Noise amplification by a white-preserving colour matrix

1. Quantities, premises and result

A colour matrix M turns three sensor channels x₁, x₂, x₃ into three output channels y₁, y₂, y₃. The entry M_ij is the weight of input channel j in output channel i, so that

y_i = M_i1 x₁ + M_i2 x₂ + M_i3 x₃.

The derivation rests on four premises.

(a) Each output pixel is computed from three different photosites, one behind each filter colour. A known constant offset has been subtracted, and the values are expressed in electrons. Each value is a mean plus noise: x_j = μ_j + n_j.

(b) The noises n₁, n₂, n₃ are independent, have mean zero and share the variance σ².

(c) The entries of M are fixed numbers. The values are neither clipped nor rounded, so negative values are kept.

(d) The channels are balanced: a white patch gives the same mean w in all three. The matrix preserves white, which means that it maps (w, w, w) to (w, w, w).

If the balance uses gains, σ² in premise (b) is the variance after those gains.

The noise factor F_i is the variance of output i divided by σ². The standard deviation is therefore multiplied by √F_i. Three statements will be derived:

F_i = M_i1² + M_i2² + M_i3²,

F_i ≥ 1/3 for each row of a white-preserving matrix,

F = (1 + 2c)² + 2c² for a row (1 + 2c, −c, −c).

They are then applied to a cyan-magenta-yellow filter array whose signals are converted to red, green and blue.

2. The variance of one output

The mean of a weighted sum is the weighted sum of the means. Subtracting it from y_i leaves the noise of the output:

δy_i = M_i1 n₁ + M_i2 n₂ + M_i3 n₃.

The variance is the mean of the square of this expression. Write ⟨ ⟩ for the mean. The square contains three squared terms and three cross terms:

⟨δy_i²⟩ = M_i1²⟨n₁²⟩ + M_i2²⟨n₂²⟩ + M_i3²⟨n₃²⟩ + 2M_i1 M_i2⟨n₁n₂⟩ + 2M_i1 M_i3⟨n₁n₃⟩ + 2M_i2 M_i3⟨n₂n₃⟩.

For independent noises the mean of a product is the product of the means. Each of those means is zero, so the three cross terms vanish. With ⟨n_j²⟩ = σ² the rest becomes

Var(y_i) = σ² (M_i1² + M_i2² + M_i3²) = σ² F_i.

Each weight enters as a square. Subtracting a channel therefore adds as much variance as adding it with the same weight.

If the channel variances differ, the same steps give

Var(y_i) = M_i1² σ₁² + M_i2² σ₂² + M_i3² σ₃².

This form will be used for a coloured patch in section 7.

3. White preservation and the lower bound

Apply the matrix to the white signal (w, w, w). Output i is

w (M_i1 + M_i2 + M_i3).

By premise (d) this equals w. For w ≠ 0 it follows that each row sums to one:

M_i1 + M_i2 + M_i3 = 1.

Take one such row and call its entries m₁, m₂, m₃. Measure each entry from the value 1/3 by setting m_j = 1/3 + d_j. The three values 1/3 already sum to one, so

d₁ + d₂ + d₃ = 0.

Now expand the sum of squares:

F = 3 · (1/9) + (2/3)(d₁ + d₂ + d₃) + d₁² + d₂² + d₃²
= 1/3 + d₁² + d₂² + d₃².

A sum of squares of real numbers is not negative. Hence F ≥ 1/3, with equality exactly when d₁ = d₂ = d₃ = 0, which is the row (1/3, 1/3, 1/3).

This row is the plain average of the three channels. If all three rows take this form, the three outputs are identical and every colour difference is lost. The expansion shows the cost of colour separation: the noise factor exceeds 1/3 by the squared distance between the row and the plain average.

4. The symmetric row

Consider a row that treats the two other channels alike. If each of them has weight −c, the row sum fixes the remaining weight at 1 + 2c. The row is

(1 + 2c, −c, −c).

Its noise factor follows from section 2:

F = (1 + 2c)² + 2c² = 1 + 4c + 6c².

Completing the square gives

F = 1/3 + 6(c + 1/3)².

This agrees with the lower bound and places the minimum at c = −1/3. Some values show the behaviour on both sides:

c = 1: row (3, −1, −1), F = 11
c = 0: row (1, 0, 0), F = 1
c = −1/3: row (1/3, 1/3, 1/3), F = 1/3
c = −2/3: row (−1/3, 2/3, 2/3), F = 1
c = −1: row (−1, 1, 1), F = 3

The condition F > 1 reads 2c(2 + 3c) > 0. It is met for c > 0 and for c < −2/3. A positive c subtracts the two other channels from the main one. A value below −2/3 adds two channels and subtracts the third. The second case is the one that complementary filters require.

5. The three outputs together

Let all three rows have the symmetric form, with 1 + 2c on the diagonal and −c elsewhere. Each output can then be written as

y_i = (1 + 3c) x_i − c (x₁ + x₂ + x₃).

Two combinations of the outputs separate neutral noise from colour noise.

First, add the three outputs. The terms combine to

y₁ + y₂ + y₃ = (1 + 3c − 3c)(x₁ + x₂ + x₃) = x₁ + x₂ + x₃.

The mean of the three outputs equals the mean of the three inputs. Its variance is 3σ²/9 = σ²/3, whatever the value of c.

Second, subtract two outputs. The common sum cancels:

y₁ − y₂ = (1 + 3c)(x₁ − x₂).

The variance of this difference is 2(1 + 3c)² σ². The matrix thus multiplies the variance of a colour difference by (1 + 3c)².

The noise factor of a single output contains both parts. Since c + 1/3 = (1 + 3c)/3, the result of section 4 becomes

F = 1/3 + (2/3)(1 + 3c)².

The first term is the neutral part, which the matrix leaves unchanged. The second is the colour part.

The outputs share inputs, so their noises are in general correlated. For outputs 1 and 2 the covariance is σ² times the sum of products of the row entries:

Cov(y₁, y₂) = σ² [−2c(1 + 2c) + c²] = −σ² c(2 + 3c).

For c = −1 this is −σ², while each variance is 3σ². The correlation coefficient is then −1/3. A later step that combines the outputs has to include this covariance. If the outputs were treated as independent, their mean would be assigned the variance 3 · 3σ²/9 = σ² instead of the correct σ²/3.

6. The matrix of a cyan-magenta-yellow array

Divide the light into a red, a green and a blue band. Let p_R, p_G and p_B be the mean numbers of electrons that one photosite would collect from each band during the exposure if its filter transmitted that band fully. All photosites are alike apart from their filters, and there is no cross-talk between them.

In the model, each complementary filter transmits two bands fully and a fraction t of the third, with 0 ≤ t < 1. Cyan blocks red, magenta blocks green, and yellow blocks blue. The fraction t is the leakage. The mean signals are

x_C = t p_R + p_G + p_B,
x_M = p_R + t p_G + p_B,
x_Y = p_R + p_G + t p_B.

To invert these relations, let S = p_R + p_G + p_B. The first relation becomes

x_C = S − (1 − t) p_R.

Adding the three signals gives each band the total weight 2 + t:

x_C + x_M + x_Y = (2 + t) S.

Solve the first of these two equations for p_R and insert S from the second:

p_R = [ (x_C + x_M + x_Y)/(2 + t) − x_C ] / (1 − t).

A white patch is defined here by p_R = p_G = p_B = P. Each channel then has the mean (2 + t)P. For the matrix to preserve white, the red output must be scaled as y_R = (2 + t) p_R. Multiplication by 2 + t gives

y_R = [ x_C + x_M + x_Y − (2 + t) x_C ] / (1 − t)
= [ −(1 + t) x_C + x_M + x_Y ] / (1 − t).

The same steps for the other two bands give

y_G = [ x_C − (1 + t) x_M + x_Y ] / (1 − t),
y_B = [ x_C + x_M − (1 + t) x_Y ] / (1 − t).

The weights in each row sum to (1 − t)/(1 − t) = 1, as white preservation demands. With the inputs in the order cyan, magenta, yellow and the outputs in the order red, green, blue, each row has the symmetric form. Comparing the weights off the diagonal gives

c = −1/(1 − t).

The diagonal weight is then 1 + 2c = −(1 + t)/(1 − t), in agreement with the matrix. The noise factor is

F_CMY = [ (1 + t)² + 2 ] / (1 − t)² = (3 + 2t + t²)/(1 − t)².

Without leakage the red output is y_R = x_M + x_Y − x_C, and F_CMY = 3. As t grows, the numerator rises and the denominator falls. The value 3 is therefore the smallest noise factor of this filter model.

7. Signal-to-noise ratio on a neutral patch

The equal variance of premise (b) can now be derived from a noise model. The photoelectron counts are independent Poisson variables, so the variance of each count equals its mean. The readout adds independent noise of mean zero and standard deviation r electrons. The dark current is set to zero.

On a neutral patch each channel has the mean N = (2 + t)P. The three variances are therefore equal:

σ² = N + r².

White preservation keeps the output mean at N. The signal-to-noise ratio, defined as mean divided by standard deviation, is

SNR_in = N / √(N + r²) for one filtered channel,
SNR_out = SNR_in / √F_CMY for one output colour.

On a coloured patch the variances differ, and the last formula of section 2 applies. Take pure red light, p_R = P and p_G = p_B = 0, with t = 0. The cyan channel has variance r², and the magenta and yellow channels have variance P + r² each. All matrix weights are +1 or −1, so each output has the variance

r² + 2(P + r²) = 2P + 3r².

The red output has the mean 2P, and the green and blue outputs have the mean zero. The two empty colours thus carry the same noise variance as the red one.

8. Comparison with a red-green-blue array

A complementary filter collects more light, but its matrix amplifies noise. To weigh the two effects, take a red-green-blue array with the same photosites, the same P, the same r and the same leakage t. Each of its filters transmits one band fully and a fraction t of the other two. The red-filtered signal is

x_R = p_R + t(p_G + p_B) = (1 − t) p_R + t S.

The three signals add to (1 + 2t) S, and a white patch gives (1 + 2t)P in each channel. Solve for p_R and scale by 1 + 2t. With x_G and x_B as the other two signals, this gives

y_R = [ (1 + 2t) x_R − t(x_R + x_G + x_B) ] / (1 − t)
= [ (1 + t) x_R − t x_G − t x_B ] / (1 − t).

This row also has the symmetric form, now with c = t/(1 − t). Its noise factor is

F_RGB = [ (1 + t)² + 2t² ] / (1 − t)² = (1 + 2t + 3t²)/(1 − t)².

Let V be the output variance divided by the squared output mean, so that V = 1/SNR_out². On the neutral patch

V_CMY = F_CMY [ (2 + t)P + r² ] / [ (2 + t)² P² ],
V_RGB = F_RGB [ (1 + 2t)P + r² ] / [ (1 + 2t)² P² ].

Start with t = 0. The two expressions are 3(2P + r²)/(4P²) and (P + r²)/P². Their difference is

V_CMY − V_RGB = (2P − r²)/(4P²).

The complementary array has the higher output signal-to-noise ratio for P < r²/2, and the red-green-blue array has it for P > r²/2. For r = 0 the ratio V_CMY/V_RGB is 3/2. When P is lowered towards zero at fixed r > 0, the ratio tends to 3/4.

For general t, write a = 2 + t and b = 1 + 2t. Multiply the difference by (1 − t)² P². The part proportional to P has the coefficient

(3 + 2t + t²)/a − (1 + 2t + 3t²)/b = (1 − t)(1 + 4t + t²)/(ab).

The part proportional to r² has the coefficient

(3 + 2t + t²)/a² − (1 + 2t + 3t²)/b² = −(1 − t)³(1 + t)/(a²b²).

Both follow by bringing the fractions to a common denominator and factoring the numerators. The first coefficient is positive and the second is negative. The difference therefore changes sign once, at

P* = r² (1 + t)(1 − t)² / [ (2 + t)(1 + 2t)(1 + 4t + t²) ].

Below P* the complementary array has the higher output signal-to-noise ratio, and above P* the red-green-blue array has it. The derivative of (1 + t)(1 − t)² is −(1 − t)(1 + 3t), which is negative for 0 ≤ t < 1, while the denominator of P* grows with t. Hence P* is largest at t = 0, where it equals r²/2. In this model leakage narrows the range of light levels in which the complementary array has the advantage.

9. Numerical illustration

A model cyan-magenta-yellow sensor views a neutral patch. The exposure supplies P = 400 electrons per band at full transmission. The leakage is assumed to be t = 0.1, and the read noise is assumed to be r = 3 electrons. The results belong to this model.

Step 1: input signal and noise. Each filtered channel has the mean N = (2 + t)P = 840 electrons. Its variance is σ² = N + r² = 849, and its standard deviation is 29.1 electrons. The signal-to-noise ratio of one channel is 28.8.

Step 2: matrix row. The parameter is c = −1/(1 − t) = −1.11. The red row, in the order cyan, magenta, yellow, is

(−1.22, 1.11, 1.11).

Step 3: noise factor. The sum of squares is F_CMY = 3.96. The standard deviation is multiplied by √F_CMY = 1.99.

Step 4: output. The red output keeps the mean of 840 electrons and has a standard deviation of 58.0 electrons. Its signal-to-noise ratio is 14.5. By symmetry the green and blue outputs have the same value. The noises of two outputs have the correlation coefficient −0.374. The mean of the three outputs has the signal-to-noise ratio √3 · SNR_in = 49.9.

Step 5: comparison. The red-green-blue array of section 8 collects 480 electrons per channel under the same exposure. Its noise factor is 1.52, and its output signal-to-noise ratio is 17.6. The two arrays would be equal at P* = 2.26 electrons per band. The exposure lies above this level, and the red-green-blue array accordingly has the higher output signal-to-noise ratio, although each of its photosites collects fewer electrons.

The output signal-to-noise ratio of the complementary array, divided by that of the red-green-blue array, is plotted against P for r = 3 electrons, once without leakage and once with t = 0.1. Both curves start above 1, where the complementary array has the advantage, and fall below 1 as P grows. Leakage lowers the advantage at small P and moves the crossing to a smaller P.

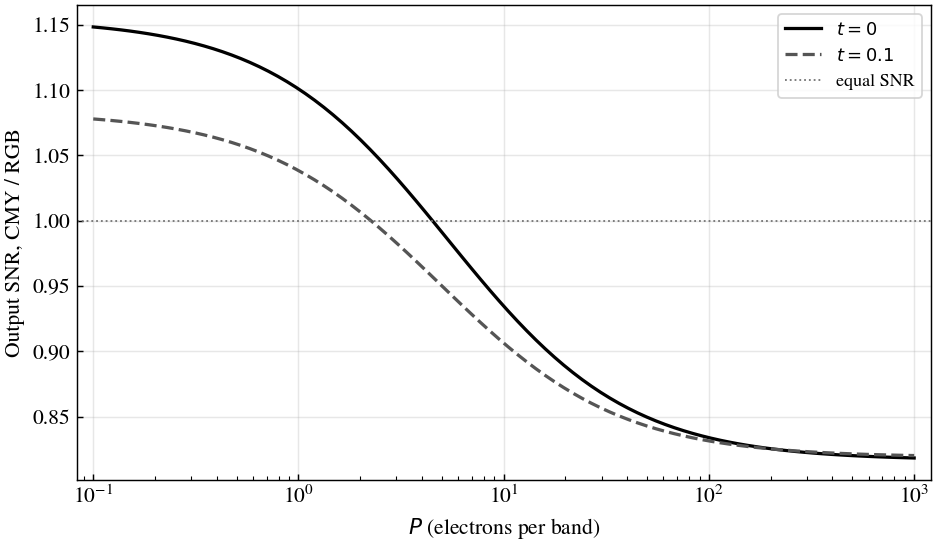

